\section*{Saturation law for neutral donor--vacancy clusters}

A diffused layer holds a total donor density $C_T$. Part of it, the active density $C$, consists of isolated ionized donors $D^+$. The rest sits in neutral clusters $D_mV$, each made of $m$ donors around one vacancy:
\begin{equation}
m\,D^+ + m\,e^- + V^0 \rightleftharpoons D_mV .
\label{eq:reaction}
\end{equation}
All densities are numbers per volume, $X$ is the cluster density, and $n$ and $p$ are the electron and hole densities. The aim is to find how $C$ depends on $C_T$ at a fixed temperature $T$.

Three premises hold throughout.
\begin{itemize}
\item Every donor is either isolated and ionized or bound in a cluster, so $C_T = C + mX$.
\item Isolated donors, electrons and holes carry all the charge, so $n = C + p$. With $C$ much larger than the intrinsic density $n_i$, the hole term is dropped and $n = C$.
\item The electrons are nondegenerate: $n$ is much smaller than the effective density of states $N_c$ of the conduction band.
\end{itemize}

\textbf{Predict.} Reaction \eqref{eq:reaction} consumes $m$ donors. Will $X$ grow as $C^m$ or as a higher power? Write down your answer before reading on.

\section*{Route 1: a chain of captures}

Build the cluster one capture at a time. Start from a neutral vacancy, let it capture a donor, then an electron, then the next donor, and so on. After $2m$ steps the product is the neutral cluster. Let $A_s$ be the density of the complex after step $s$, with $A_0$ the density of neutral vacancies and $A_{2m} = X$.

Odd steps capture a donor and even steps an electron. The net rate of step $s$ per volume is
\begin{equation}
J_s = k_s\,c_s\,A_{s-1} - r_s A_s ,
\qquad
c_s = \begin{cases} C & s \text{ odd},\\ n & s \text{ even}, \end{cases}
\label{eq:flux}
\end{equation}
where $k_s$ is a capture coefficient and $r_s$ a release rate.

\textbf{Predict.} In a stationary state, what is the net rate through the last step?

The complex $A_s$ gains $J_s$ and loses $J_{s+1}$, so stationarity requires $J_s = J_{s+1}$ for $s<2m$. The finished cluster has no further step to feed, so $J_{2m}=0$. Working backwards, every $J_s$ vanishes. Equation \eqref{eq:flux} then gives
\begin{equation}
A_s = \frac{k_s c_s}{r_s}\,A_{s-1} .
\end{equation}
Multiplying the $2m$ ratios, of which $m$ contain $C$ and $m$ contain $n$, yields
\begin{equation}
X = K\,C^m n^m ,
\qquad
K = A_0 \prod_{s=1}^{2m}\frac{k_s}{r_s} .
\label{eq:massaction}
\end{equation}

Is $K$ independent of doping? The coefficients are taken as constants at fixed $T$. The vacancies are kept in equilibrium with the surface. Forming a neutral vacancy exchanges no electron, so in a dilute crystal $A_0$ does not depend on the Fermi level. Hence $K$ is constant.

Now insert $n=C$. The cluster density becomes $X = KC^{2m}$, which settles the first prediction: the electrons double the power. Counting donors gives
\begin{equation}
C_T = C + mK\,C^{2m} .
\label{eq:law}
\end{equation}

\textbf{Predict.} Which term wins at high $C_T$, and what power law follows?

Factor out the higher power:
\begin{equation}
C_T = mK\,C^{2m}\left(1+\frac{1}{mK\,C^{2m-1}}\right).
\end{equation}
The right side of \eqref{eq:law} increases with $C$ without bound, so $C$ grows with $C_T$ and the bracket tends to 1. Therefore
\begin{equation}
C \to \left(\frac{C_T}{mK}\right)^{1/(2m)} .
\label{eq:asymptote}
\end{equation}

\section*{Route 2: the lowest free energy}

Forget the rates. Fix $C_T$ and ask which cluster density minimizes the free energy per volume, $f$. Let $a_D$ be the density of sites open to a donor and $a_X$ the density of distinct cluster placements, orientations included. Let $g_D$ and $g_X$ be the free energies, apart from mixing, of adding one ionized donor and one cluster. The work of moving a host atom to the surface to make the cluster's vacancy belongs to $g_X$. The conduction band edge is $E_c$.

For dilute, ideally mixed defects and nondegenerate electrons,
\begin{align}
f ={}& C\left[g_D + k_BT\left(\ln\frac{C}{a_D}-1\right)\right]
+ n\left[E_c + k_BT\left(\ln\frac{n}{N_c}-1\right)\right] \nonumber\\
&+ X\left[g_X + k_BT\left(\ln\frac{X}{a_X}-1\right)\right].
\label{eq:free}
\end{align}
Free vacancies contribute a separate term. Because the surface can supply or absorb them, their density is not tied to $X$, and that term drops out of the derivative with respect to $X$.

\textbf{Predict.} If $X$ rises by one unit, by how much do $C$ and $n$ change?

Donor conservation and neutrality give $C=n=C_T-mX$, so both fall by $m$. Differentiating \eqref{eq:free} under this constraint,
\begin{equation}
\frac{df}{dX} = -m\left(g_D + k_BT\ln\frac{C}{a_D}\right)
-m\left(E_c + k_BT\ln\frac{C}{N_c}\right)
+ g_X + k_BT\ln\frac{X}{a_X} .
\end{equation}
Collecting the logarithms,
\begin{equation}
\frac{df}{dX} = k_BT\ln\frac{X}{K\,C^{2m}},
\qquad
K = \frac{a_X}{a_D^{\,m}N_c^{\,m}}
\exp\left(\frac{m g_D + mE_c - g_X}{k_BT}\right).
\label{eq:slopef}
\end{equation}
The slope vanishes at $X=KC^{2m}$. The second derivative,
\begin{equation}
\frac{d^2f}{dX^2} = k_BT\left(\frac{2m^2}{C}+\frac1X\right) > 0 ,
\end{equation}
shows that this point is the unique minimum. Substituting it into $C_T=C+mX$ gives
\begin{equation}
C_T = C+mK\,C^{2m} .
\end{equation}
For large $C$ the ratio of the first term to the second is $1/(mKC^{2m-1})$, which tends to zero. Solving the remaining balance for $C$ gives $C\to[C_T/(mK)]^{1/(2m)}$, the same saturation law.

\section*{How sharply does activation saturate?}

Define a crossover density $C_h$ by $mK\,C_h^{2m-1}=1$. At $C=C_h$ the two terms of \eqref{eq:law} are equal, so half of the donors are clustered. With $y=C/C_h$,
\begin{equation}
\frac{C_T}{C_h}=y+y^{2m},
\qquad
\frac{d\ln C}{d\ln C_T}=\frac{1+y^{2m-1}}{1+2m\,y^{2m-1}} .
\label{eq:slope}
\end{equation}
The logarithmic slope falls from 1 at small $y$ towards $1/(2m)$ at large $y$. The active density thus keeps rising, but ever more weakly on a logarithmic scale; the law contains no fixed ceiling.

\textbf{Predict.} For $m=2$, what fraction of the donors is clustered at $C=2C_h$?

The clustered fraction is $y^3/(1+y^3)$, which equals $8/9$ at $y=2$.

The full law for $m=2$ is set against its two limits, $C=C_T$ with every donor active and the saturation law $C/C_h=(C_T/C_h)^{1/4}$, with all densities in units of $C_h$. The full curve follows the first limit at small $C_T$ and bends over towards the second around $C_T=C_h$, where the two limiting lines cross.

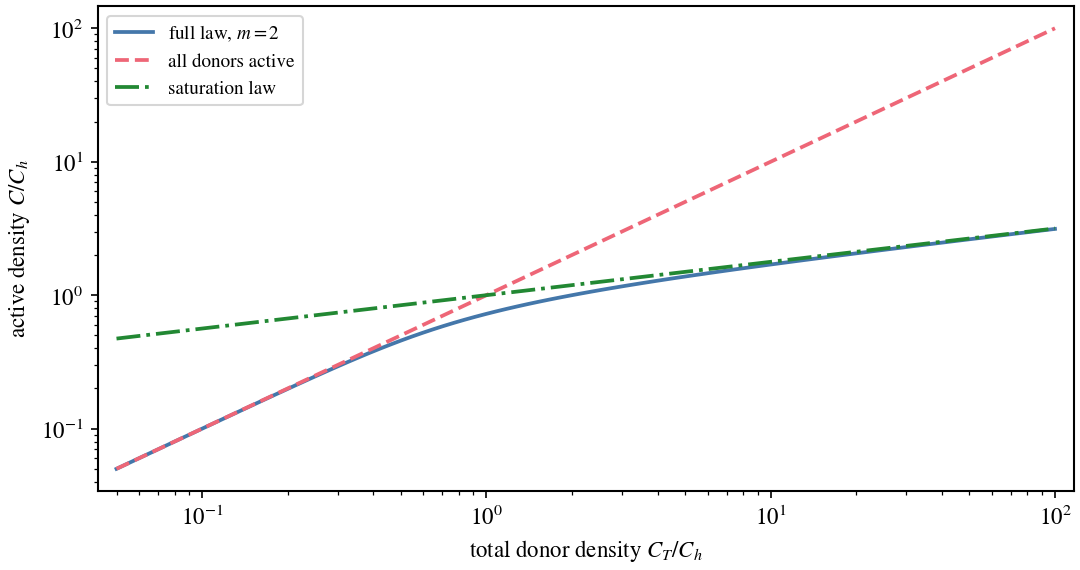

\section*{A worked case: antimony in silicon, $m=2$}

Take a model of antimony in silicon at $900\,^\circ\mathrm{C}$. Its assumed parameters are a crossover density $C_h=2 \times 10^{19}\,\mathrm{cm^{-3}}$, an intrinsic density $n_i=4 \times 10^{18}\,\mathrm{cm^{-3}}$ and a density-of-states mass of $1.1$ electron masses. The results below belong to this model.

The crossover density fixes the constant:
\begin{equation}
K=\frac{1}{2C_h^3}=6.25 \times 10^{-59}\,\mathrm{cm^9}.
\end{equation}
Solving $C_T=C+2KC^4$ for two total densities gives:

\begin{center}
\begin{tabular}{ccc}
$C_T$ ($\mathrm{cm^{-3}}$) & $C$ ($\mathrm{cm^{-3}}$) & active fraction $C/C_T$\\
\hline
$2 \times 10^{20}$ & $3.39 \times 10^{19}$ & $0.170$\\
$4 \times 10^{20}$ & $4.12 \times 10^{19}$ & $0.103$
\end{tabular}
\end{center}

\textbf{Predict.} The total density has doubled. Is the gain in $C$ larger or smaller than the factor $2^{1/4}$ of the limiting law?

The gain is a factor $1.212$, against $2^{1/4}=1.189$. It is larger because the slope in \eqref{eq:slope} stays above $1/4$ at every finite $y$.

At the higher total density the limiting formula \eqref{eq:asymptote} gives $4.23 \times 10^{19}\,\mathrm{cm^{-3}}$, which is $2.8$ percent above the solution of the full law. It overestimates $C$ because it assigns the entire donor supply to clusters.

Now compare the solution with the premises. For a parabolic band of mass $m_d$,
\begin{equation}
N_c = 2\left(\frac{2\pi m_d k_BT}{h^2}\right)^{3/2}
= 2.24 \times 10^{20}\,\mathrm{cm^{-3}} .
\end{equation}
At the higher total density $n/N_c=0.18$ and $n_i/n=0.097$. The nondegenerate relation $p=n_i^2/n$ then gives $p/n=0.0094$ for the dropped hole term.

\section*{What each route assumes}

Both routes use the three opening premises, a single kind of neutral cluster, and vacancies exchanged freely with the surface.

\textbf{Route 1} assumes a stationary state and one unbranched chain that ends at $D_mV$. Capture rates are proportional to the densities of the captured particles, and all coefficients are independent of doping. The intermediate complexes must hold a negligible share of the donors and of the charge; otherwise they would enter both the donor count and $n=C$. No free energy is needed.

\textbf{Route 2} assumes full thermal equilibrium at fixed $C_T$, ideal dilute mixing, and free energies $g_D$ and $g_X$ that do not change with concentration. Intermediate complexes are left out of $f$. No reaction path or rate is needed, and $K$ follows from energies and numbers of sites.

When both sets of assumptions describe the same layer, the two expressions for $K$ are equal, since both give $X/C^{2m}$ in the same state.